# Private copies or one common pool of spares: what is the smallest example?

**Question.** I am planning redundancy for a wafer-scale processor that must provide $N$ = 10000 identical functions. Each module is dead with probability $q$ = 0.05, independently of the others, and I allow a system failure probability $\varepsilon$ = 0.01. My notes say that private copies cost about $\ln(N/\varepsilon)/\ln(1/q)$ modules *per function*, while a fully switchable common pool needs about $N/(1-q)$ modules *in total* for large $N$. Is there a tiny case, solvable by hand, that shows where the difference comes from? And how does it connect to my 10000 functions?

---

**Answer.** Two functions are enough. With one function, a set of private copies and a pool are the same thing, so $N=2$ is the smallest case in which they can differ.

Premises: modules fail independently with probability $q$, where $0<q<1$. A private copy can serve its own function and no other. A pool module can serve any function, one at a time. Switches and wiring do not fail. The system works if all $N$ functions are served.

## Two functions, four modules

Give both designs four modules. The private design assigns modules A and B to function 1, and C and D to function 2. The pool needs any two live modules. Sort the 16 live/dead patterns by the number of dead modules:

| Dead modules | Patterns | Probability of each | Private design fails in | Pool fails in |
|---|---|---|---|---|
| 0 | 1 | $(1-q)^4$ | 0 | 0 |
| 1 | 4 | $q(1-q)^3$ | 0 | 0 |
| 2 | 6 | $q^2(1-q)^2$ | 2 | 0 |
| 3 | 4 | $q^3(1-q)$ | 4 | 4 |
| 4 | 1 | $q^4$ | 1 | 1 |

The designs differ in two patterns: A and B dead with C and D alive, and the reverse. Two good modules exist, but the private design has both of them at the same function.

Adding the rows gives

$$F_{\text{private}}=2q^2-q^4,\qquad F_{\text{pool}}=4q^3-3q^4,$$

$$F_{\text{private}}-F_{\text{pool}}=2q^2(1-q)^2 .$$

The difference is the probability of those two stranded patterns. At your $q$, the private design fails with probability 0.00499 and the pool with probability 4.81 × 10⁻⁴, a ratio of 10.4.

## Two functions, same failure target

Now ask how many modules each design needs to reach $\varepsilon$ = 0.01.

- **Two modules, no spares.** Either design fails with probability $2q-q^2$, which is 0.0975. This is too much.
- **Private copies.** Two copies each, four modules in total, give 0.00499. This meets the target.
- **Pool.** Three modules fail if two or three of them are dead:

$$3q^2(1-q)+q^3=3q^2-2q^3 ,$$

which is 0.00725. This also meets the target.

So the private design needs 4 modules (with equal numbers of copies) and the pool needs 3. One shared spare can replace whichever module dies, whereas private spares must be bought once per function.

## General $N$: private copies

With $r$ copies, a function is lost with probability $q^r$. The $N$ groups are independent, so

$$F_{\text{private}}=1-(1-q^r)^N .$$

Setting this equal to $\varepsilon$ and solving for a real-valued $r$ gives

$$r_*=\frac{\ln(1/p_N)}{\ln(1/q)},\qquad p_N=1-(1-\varepsilon)^{1/N}.$$

Bernoulli's inequality, $(1-\varepsilon/N)^N\ge 1-\varepsilon$, gives $p_N\ge\varepsilon/N$. The inequality $1-e^{-x}\le x$ gives $p_N\le\lambda/N$ with $\lambda=-\ln(1-\varepsilon)$. Hence

$$\frac{\ln(N/\lambda)}{\ln(1/q)}\;\le\; r_*\;\le\;\frac{\ln(N/\varepsilon)}{\ln(1/q)} .$$

The two bounds differ by an amount independent of $N$, which is 0.00168 copies here. This is the first formula in your notes, and rounding its value up to an integer is sufficient to meet the target.

For $N=2$ the formula gives 1.77, which rounds up to the 2 copies found above. For your processor it gives 4.61, which rounds up to 5 copies. The failure probability is then 0.00312. With one copy fewer per function it would be 0.0606, above the target.

## General $N$: the pool

Let $K$ be the number of live modules among $M$. It is binomial, with mean $M(1-q)$ and variance $\sigma^2=Mq(1-q)$. The pool fails if $K<N$:

$$F_{\text{pool}}=1-\sum_{d=0}^{M-N}\binom{M}{d}q^d(1-q)^{M-d},$$

where $d$ counts dead modules. For $M\ge N$, differentiating the sum with respect to $q$ makes neighbouring terms cancel and leaves a constant multiple of $q^{M-N}(1-q)^{N-1}$. Since $F_{\text{pool}}$ is 0 at $q=0$ and 1 at $q=1$,

$$F_{\text{pool}}=\frac{\int_0^q t^{M-N}(1-t)^{N-1}\,dt}{\int_0^1 t^{M-N}(1-t)^{N-1}\,dt}.$$

The choice $M=N/(1-q)$ makes the *mean* number of live modules equal to $N$. A margin for fluctuations comes on top, and Chebyshev's inequality bounds it.

**Enough modules.** The target is met if $M(1-q)-N\ge\sigma/\sqrt{\varepsilon}$. This is a quadratic condition on $\sqrt M$, satisfied when

$$\sqrt M\ge x_0=\frac{b+\sqrt{b^2+4(1-q)N}}{2(1-q)},\qquad b=\sqrt{\frac{q(1-q)}{\varepsilon}} .$$

**Too few modules.** If $M(1-q)<N$, success requires an upward deviation of at least $N-M(1-q)$. Its probability is at most $\sigma^2/[N-M(1-q)]^2$, and here $\sigma^2<qN$. Reaching success probability $1-\varepsilon$ therefore requires

$$M\ge\frac{N-\sqrt{qN/(1-\varepsilon)}}{1-q}.$$

Both bounds equal $N/(1-q)$ plus a correction that grows no faster than $\sqrt N$. For fixed $q$ and $\varepsilon$, the smallest sufficient pool therefore obeys

$$\frac{M_{\min}}{N}\longrightarrow\frac{1}{1-q}\qquad(N\to\infty).$$

For your processor, $N/(1-q)$ is 10526. The integral form of $F_{\text{pool}}$ locates the size that meets the target:

- $M$ = 10570 fails with probability 0.0316, which is too much.
- $M$ = 10590 fails with probability 0.00369, which meets the target.

Adding a module to a pool cannot make it fail, so the smallest sufficient pool lies above the first size and is no larger than the second.

## Small model and processor side by side

| | $N=2$ | $N$ = 10000 |
|---|---|---|
| Private copies per function | 2 | 5 |
| Private modules in total | 4 | 50000 |
| Pool that meets the target | 3 | 10590 |
| Mean-value estimate $N/(1-q)$ | 2.11 | 10526 |
| Pool divided by that estimate | 1.43 | 1.006 |

The small model already contains the mechanism: private spares get stranded, and pooled spares do not. What it cannot show is the large-$N$ limit, because one whole spare is a large fraction of two functions. As $N$ grows, the pool's margin per function shrinks at least as fast as $1/\sqrt N$, while the number of private copies per function grows as $\ln N$, up to rounding. For your processor, the private design takes 4.72 times as many modules as the pool of 10590.

This contrast in growth with $N$ is plotted here as modules per function, with $q$ = 0.05 and $\varepsilon$ = 0.01 held fixed; the private copies are shown before rounding up, and the pool by its sufficient size $x_0^2$ from Chebyshev's inequality. The private requirement climbs along a straight line on the logarithmic $N$ axis, while the pool's falls towards $1/(1-q)$.

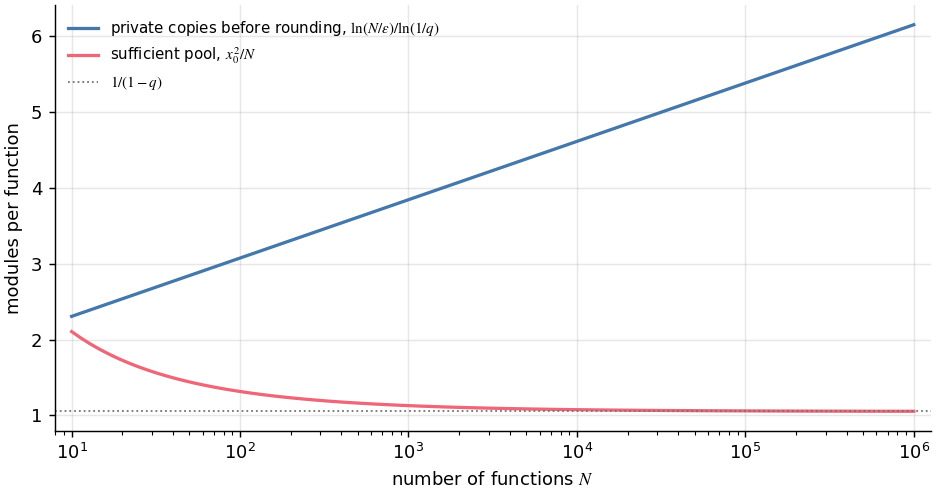

